# Reech theorem: adiabatic and isothermal compressibility

## Statement and conventions

Take a closed sample of a single-phase fluid with fixed composition, mass $M$, volume $V$, pressure $P$ and absolute temperature $T$. Its heat capacities $C_V$ and $C_p$ belong to the whole sample. The other response coefficients are

$$
\alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P,\qquad
\kappa_T=-\frac1V\left(\frac{\partial V}{\partial P}\right)_T,\qquad
\kappa_S=-\frac1V\left(\frac{\partial V}{\partial P}\right)_S .
$$

The bulk moduli are $K_T=1/\kappa_T$ and $K_S=1/\kappa_S$, the density is $\rho=M/V$, and the Grüneisen parameter is $\gamma_G=V\alpha K_T/C_V$. The symbol $\gamma_G$ is kept apart from the ratio $C_p/C_V$, which is written out throughout. The subscript $S$ denotes a reversible change without heat exchange. The state is taken to be stable, with $C_V>0$ and $\kappa_T>0$.

The result has four parts:

$$
\frac{\kappa_S}{\kappa_T}=\frac{C_V}{C_p}, \tag{1}
$$

$$
\kappa_T-\kappa_S=\frac{TV\alpha^2}{C_p}, \tag{2}
$$

$$
\frac{K_S}{K_T}=1+\alpha\gamma_G T, \tag{3}
$$

$$
u^2=\left(\frac{\partial P}{\partial\rho}\right)_S=\frac{C_p}{C_V}\left(\frac{\partial P}{\partial\rho}\right)_T, \tag{4}
$$

where $u$ is the speed of sound at low frequency. Newton's value for the speed puts the isothermal derivative alone into (4). Laplace's value includes the factor $C_p/C_V$.

Route one follows the heat that enters the sample and then treats a wave whose fluid parcels exchange no heat. Route two starts from the second derivatives of the Gibbs energy and treats a wave with heat conduction, so that the low-frequency condition comes out of the calculation.

## Route one: heat balance

### The ratio of compressibilities

Use $P$ and $V$ as independent variables. The first law for reversible changes, $\delta Q=dU+P\,dV$, makes the heat a linear form in $dP$ and $dV$:

$$
\delta Q=A\,dP+B\,dV .
$$

Two special paths fix the coefficients. At constant volume the heat is $C_V\,dT$ with $dT=(\partial T/\partial P)_V\,dP$. At constant pressure it is $C_p\,dT$ with $dT=(\partial T/\partial V)_P\,dV$. Therefore

$$
\delta Q=C_V\left(\frac{\partial T}{\partial P}\right)_V dP+C_p\left(\frac{\partial T}{\partial V}\right)_P dV . \tag{5}
$$

On an adiabat $\delta Q=0$, and (5) gives its slope in the $P$–$V$ plane:

$$
\left(\frac{\partial P}{\partial V}\right)_S=-\frac{C_p}{C_V}\,\frac{(\partial T/\partial V)_P}{(\partial T/\partial P)_V}.
$$

On an isotherm $dT=0$, and the total differential of $T(P,V)$ gives

$$
\left(\frac{\partial P}{\partial V}\right)_T=-\frac{(\partial T/\partial V)_P}{(\partial T/\partial P)_V}.
$$

The two slopes differ by the factor $C_p/C_V$. Multiplication by $-V$ turns them into bulk moduli:

$$
K_S=\frac{C_p}{C_V}K_T .
$$

The reciprocal of this equation is (1). Entropy has not entered so far. Nor does the step depend on the temperature scale: if $T$ is replaced by a smooth increasing function $\theta(T)$, both heat capacities are divided by $d\theta/dT$, and their ratio stays the same.

### The difference of compressibilities

The difference needs the size of $C_p-C_V$, and here the second law enters. Change to the variables $T$ and $V$, and let $l$ be the heat absorbed per unit volume of isothermal expansion:

$$
\delta Q=C_V\,dT+l\,dV .
$$

Energy and entropy are state functions, with

$$
dU=C_V\,dT+(l-P)\,dV,\qquad dS=\frac{C_V}{T}\,dT+\frac{l}{T}\,dV .
$$

The mixed second derivatives of each function are equal, which gives two conditions:

$$
\left(\frac{\partial C_V}{\partial V}\right)_T=\left(\frac{\partial l}{\partial T}\right)_V-\left(\frac{\partial P}{\partial T}\right)_V,
$$

$$
\frac1T\left(\frac{\partial C_V}{\partial V}\right)_T=\frac1T\left(\frac{\partial l}{\partial T}\right)_V-\frac{l}{T^2}.
$$

Multiply the second condition by $T$ and subtract it from the first. The derivatives of $C_V$ and $l$ cancel, and what remains is

$$
l=T\left(\frac{\partial P}{\partial T}\right)_V . \tag{6}
$$

At constant volume $0=V\alpha\,dT-V\kappa_T\,dP$, so $(\partial P/\partial T)_V=\alpha/\kappa_T$ and $l=T\alpha/\kappa_T$. At constant pressure the sample expands by $dV=V\alpha\,dT$ and takes up the heat $(C_V+lV\alpha)\,dT$. Hence

$$
C_p-C_V=\frac{TV\alpha^2}{\kappa_T}. \tag{7}
$$

Combining (1) with (7) gives the difference:

$$
\kappa_T-\kappa_S=\kappa_T\,\frac{C_p-C_V}{C_p}=\frac{TV\alpha^2}{C_p},
$$

which is (2). Dividing (7) by $C_V$ gives

$$
\frac{K_S}{K_T}=\frac{C_p}{C_V}=1+\frac{TV\alpha^2}{\kappa_TC_V}=1+\alpha\gamma_GT ,
$$

which is (3).

### The sound wave without heat exchange

Let a plane wave displace the fluid by $\xi(x,t)$ along $x$. The undisturbed fluid is uniform and at rest with density $\rho_0$. A thin slab of original thickness $dx$ acquires the thickness $(1+\partial\xi/\partial x)\,dx$, so its relative change of volume is $\partial\xi/\partial x$. If the slab exchanges no heat, the excess pressure to first order is

$$
p'=-K_S\,\frac{\partial\xi}{\partial x}.
$$

The difference of pressure across the slab accelerates its mass:

$$
\rho_0\frac{\partial^2\xi}{\partial t^2}=-\frac{\partial p'}{\partial x}=K_S\frac{\partial^2\xi}{\partial x^2}.
$$

This is a wave equation with speed $u^2=K_S/\rho_0$. Since $\rho=M/V$, a change of volume gives $d\rho=-(\rho/V)\,dV$, and therefore

$$
\left(\frac{\partial P}{\partial\rho}\right)_S=\frac{K_S}{\rho},\qquad
\left(\frac{\partial P}{\partial\rho}\right)_T=\frac{K_T}{\rho}.
$$

With $K_S=(C_p/C_V)K_T$ this is (4), and route one is complete.

## Route two: curvature of the Gibbs energy

### One matrix, two constraints

The Gibbs energy $G(T,P)$ has the differential $dG=-S\,dT+V\,dP$. Its second derivatives contain three of the response coefficients. Equality of the mixed derivatives gives $(\partial S/\partial P)_T=-(\partial V/\partial T)_P=-V\alpha$. The linear response of the sample is then

$$
\begin{pmatrix} dS\\ -dV\end{pmatrix}
=H\begin{pmatrix} dT\\ dP\end{pmatrix},\qquad
H=\begin{pmatrix} C_p/T & -V\alpha\\ -V\alpha & V\kappa_T\end{pmatrix}. \tag{8}
$$

The symmetric matrix $H$ is minus the matrix of second derivatives of $G$. The two remaining coefficients, $\kappa_S$ and $C_V$, follow when one of the responses is held at zero.

**Entropy held fixed.** The first row of (8) with $dS=0$ gives the temperature change in an adiabatic compression:

$$
dT=\frac{TV\alpha}{C_p}\,dP . \tag{9}
$$

Insert this into the second row:

$$
-dV=\left(V\kappa_T-\frac{TV^2\alpha^2}{C_p}\right)dP .
$$

By definition the bracket is $V\kappa_S$, so

$$
\kappa_S=\kappa_T-\frac{TV\alpha^2}{C_p}.
$$

This is (2), obtained here before the ratio.

**Volume held fixed.** The second row of (8) with $dV=0$ gives $dP=(\alpha/\kappa_T)\,dT$. Insert this into the first row:

$$
dS=\left(\frac{C_p}{T}-\frac{V\alpha^2}{\kappa_T}\right)dT .
$$

By definition the bracket is $C_V/T$.

**Comparison.** The determinant of $H$ can be factored with either bracket:

$$
\det H=\frac{VC_p\kappa_T}{T}-V^2\alpha^2
=\frac{C_p}{T}\,V\kappa_S
=V\kappa_T\,\frac{C_V}{T}.
$$

The last equality gives $C_p\kappa_S=C_V\kappa_T$, which is (1). The theorem thus states that one determinant has two factorizations. The bracket for $C_V$ also gives $C_p/C_V=1+TV\alpha^2/(\kappa_TC_V)$. With (1) and the definition of $\gamma_G$ this is (3).

### The sound wave with heat conduction

Now let heat flow between the compressed and the expanded regions. The fluid has thermal conductivity $\lambda$, specific heat capacity $c_p=C_p/M$ and thermal diffusivity $D=\lambda/(\rho_0c_p)$. All disturbances vary as $e^{i(kx-\omega t)}$ with real wave number $k$, and the index 1 marks their amplitudes. Here $v_1$ is the velocity amplitude. Conservation of mass and momentum without viscosity reads

$$
-i\omega\rho_1+ik\rho_0v_1=0,\qquad -i\omega\rho_0v_1+ikP_1=0 .
$$

Eliminating $v_1$ gives

$$
\omega^2\rho_1=k^2P_1 . \tag{10}
$$

The entropy of a parcel changes through conducted heat. Per unit mass, the first row of (8) gives $s_1=(c_p/T)T_1-(\alpha/\rho_0)P_1$. The linearized balance $\rho_0T\,\partial s/\partial t=\lambda\,\partial^2T/\partial x^2$ becomes

$$
-i\omega\left(\rho_0c_pT_1-\alpha TP_1\right)=-\lambda k^2T_1 .
$$

With the dimensionless number $q=Dk^2/\omega$ the solution is

$$
T_1=\frac{\alpha T}{\rho_0c_p}\,\frac{P_1}{1+iq}.
$$

The second row of (8) gives $\rho_1/\rho_0=\kappa_TP_1-\alpha T_1$. The product $\alpha^2T/(\rho_0c_p)$ that arises equals $TV\alpha^2/C_p$, which is $\kappa_T-\kappa_S$ by (2). So $\rho_1=\rho_0\kappa_{\rm eff}P_1$ with

$$
\kappa_{\rm eff}=\kappa_T-\frac{\kappa_T-\kappa_S}{1+iq}=\frac{\kappa_S+iq\,\kappa_T}{1+iq}, \tag{11}
$$

and (10) becomes

$$
\left(\frac{\omega}{k}\right)^2=\frac{1}{\rho_0\,\kappa_{\rm eff}} .
$$

Write $w=\omega/k$, so that $q=Dk/w$. The condition is then a cubic equation for $w$:

$$
\rho_0w^2\left(\kappa_Sw+iDk\,\kappa_T\right)=w+iDk .
$$

At $k=0$ its nonzero roots are $w=\pm1/\sqrt{\rho_0\kappa_S}$. They are simple, so they continue smoothly to small $k$. On these sound branches $\omega=wk$ and $q=Dk/w$ both go to zero with $k$. Hence

$$
u^2=\lim_{k\to0}\left(\frac{\omega}{k}\right)^2=\frac{1}{\rho_0\kappa_S}=\frac{C_p}{C_V}\,\frac{1}{\rho_0\kappa_T}.
$$

Since $(\partial P/\partial\rho)_T=1/(\rho\kappa_T)$, this is (4). The reason for the limit lies in two times. Conduction evens out the temperature over a wavelength in a time of order $1/(Dk^2)$, while the wave oscillates in a time of order $1/\omega$. Their ratio is $q$, and it vanishes for long waves. Newton's compressibility $\kappa_T$ belongs to the opposite limit of (11), $|q|\to\infty$.

## What each route assumes

In both routes the derivations of (1)–(3) assume one phase, fixed composition, reversible changes and pressure–volume work alone. Both waves have small amplitude, travel through a uniform fluid at rest, meet no viscosity and keep each parcel in local equilibrium.

| Step | Route one | Route two |
|---|---|---|
| Ratio (1) | First law; $P$ and $V$ serve as coordinates, so $\alpha\neq0$ | First and second law; $G(T,P)$ has continuous second derivatives |
| Difference (2) | Second law; $U$ and $S$ have continuous second derivatives | Same premises as for the ratio |
| Sound (4) | Parcels exchange no heat | Heat flows by Fourier's law; the limit $k\to0$ is taken |

The condition $\alpha\neq0$ arises because (5) contains $(\partial T/\partial P)_V=\kappa_T/\alpha$. Route two divides by $C_p$ and $\kappa_T$ but not by $\alpha$. It therefore covers a state with $\alpha=0$, where it gives $\kappa_S=\kappa_T$ and $C_p=C_V$.

Stability adds an ordering. With $C_V>0$ and $\kappa_T>0$, equation (7) gives $C_p\ge C_V$. Newton's speed then cannot exceed Laplace's, and the two agree when $\alpha=0$.

## Newton and Laplace values for a model O₂ gas

### Dilute gas

Treat O₂ as an ideal gas of molecules with mass 31.998 amu. Its molar heat capacity $C_V$ is assumed to be 2.5 $R$, as for classical rigid rotors: three translations and two rotations contribute $\tfrac12R$ each, and vibration is left out. The speeds below are those of this model.

For $n$ moles, $PV=nRT$ gives $\alpha=1/T$ and $\kappa_T=1/P$. Equation (7) then yields $C_p-C_V=PV/T=nR$, so $C_p/C_V=\tfrac75$. With molecular mass $m$ the density is $\rho=mP/(k_BT)$, and the two speeds are

$$
u_{\rm N}=\sqrt{\frac{k_BT}{m}},\qquad u_{\rm L}=\sqrt{\frac75\,\frac{k_BT}{m}} .
$$

The pressure has cancelled. At 300 K Newton's value is 279 m/s and Laplace's value is 330 m/s. Newton's value is lower by 15.5 percent.

The missing stiffness comes from the warming in (9). For this gas (9) reads $dT=\tfrac27(T/P)\,dP$. At a mean pressure of 100 kPa, a sound pressure amplitude of 10 Pa thus carries a temperature amplitude of 0.00857 K. At fixed volume this warming alone would raise the pressure by $(\alpha/\kappa_T)\,dT=\tfrac27\,dP$. So $\tfrac27$ of the pressure amplitude stems from warming and $\tfrac57$ from isothermal compression. Newton's value leaves out the first share.

Whether a given frequency $f$ is low can be read from $q$. Take $f$ = 1000 Hz and an assumed thermal diffusivity of 2 × 10⁻⁵ m²/s. With the leading-order relation $k=\omega/u_{\rm L}$ and $\omega=2\pi f$,

$$
q=\frac{2\pi fD}{u_{\rm L}^2},
$$

which is 1.15 × 10⁻⁶. For real $q$, (11) gives

$$
\left|\frac{\kappa_{\rm eff}}{\kappa_S}-1\right|=\left(\frac{\kappa_T}{\kappa_S}-1\right)\frac{q}{\sqrt{1+q^2}} ,
$$

or 4.61 × 10⁻⁷ here. At this frequency the model gas responds with its adiabatic compressibility to within that fraction.

### Compressed gas

Use the van der Waals equation for the molar volume $v$,

$$
P=\frac{RT}{v-b}-\frac{a}{v^2},
$$

with assumed parameters $a$ = 0.14 J m³/mol² and $b$ = 30 cm³/mol. The molar $C_V=\tfrac52R$ is kept. At $v$ = 1000 cm³/mol and 300 K the pressure is 2.43 MPa. The derivatives needed are

$$
\left(\frac{\partial P}{\partial T}\right)_v=\frac{R}{v-b},\qquad
\left(\frac{\partial P}{\partial v}\right)_T=-\frac{RT}{(v-b)^2}+\frac{2a}{v^3}.
$$

They give $\kappa_T=-1/[v(\partial P/\partial v)_T]$ and $\alpha=\kappa_T(\partial P/\partial T)_v$. Equation (7) supplies $C_p$, and (1) supplies $\kappa_S$.

| Quantity | Dilute model | Compressed model |
|---|---|---|
| $\alpha T$ | 1 | 1.08 |
| $\gamma_G$ | 0.400 | 0.412 |
| $C_p/C_V=1+\alpha\gamma_GT$ | 1.40 | 1.45 |
| Newton speed (m/s) | 279 | 272 |
| Laplace speed (m/s) | 330 | 327 |

The adiabat gives an independent value of $K_S$. By (6), $dS=C_V\,dT/T+R\,dv/(v-b)$ per mole, so $T(v-b)^{R/C_V}$ stays constant when $dS=0$. Differentiating $P$ along this curve gives

$$
K_S=v\left[\left(1+\frac{R}{C_V}\right)\frac{RT}{(v-b)^2}-\frac{2a}{v^3}\right],
$$

which is 3.431 MPa. The theorem gives $K_S=(C_p/C_V)K_T$ = 3.431 MPa, in agreement.

In the compressed model both speeds are lower than in the dilute one, while $C_p/C_V$ is larger. Newton's value now falls short of Laplace's by 16.9 percent, a larger share than in the dilute gas.

Newton's speed falls further below Laplace's as the model gas is compressed, as the plot of both speeds against the molar volume $v$ shows for $T$ = 300 K, $a$ = 0.14 J m³/mol², $b$ = 30 cm³/mol and $C_V=\tfrac52R$. Towards large $v$ both curves approach the dilute values, marked by horizontal lines. Towards small $v$ Newton's speed drops clearly, while Laplace's stays close to its dilute value.

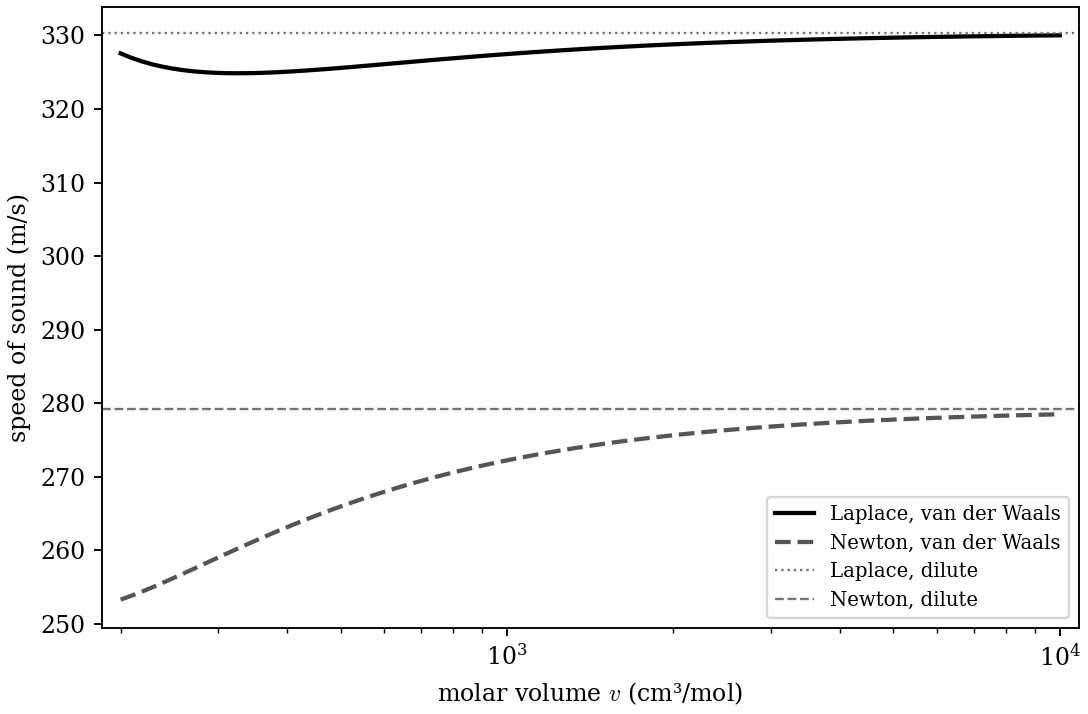

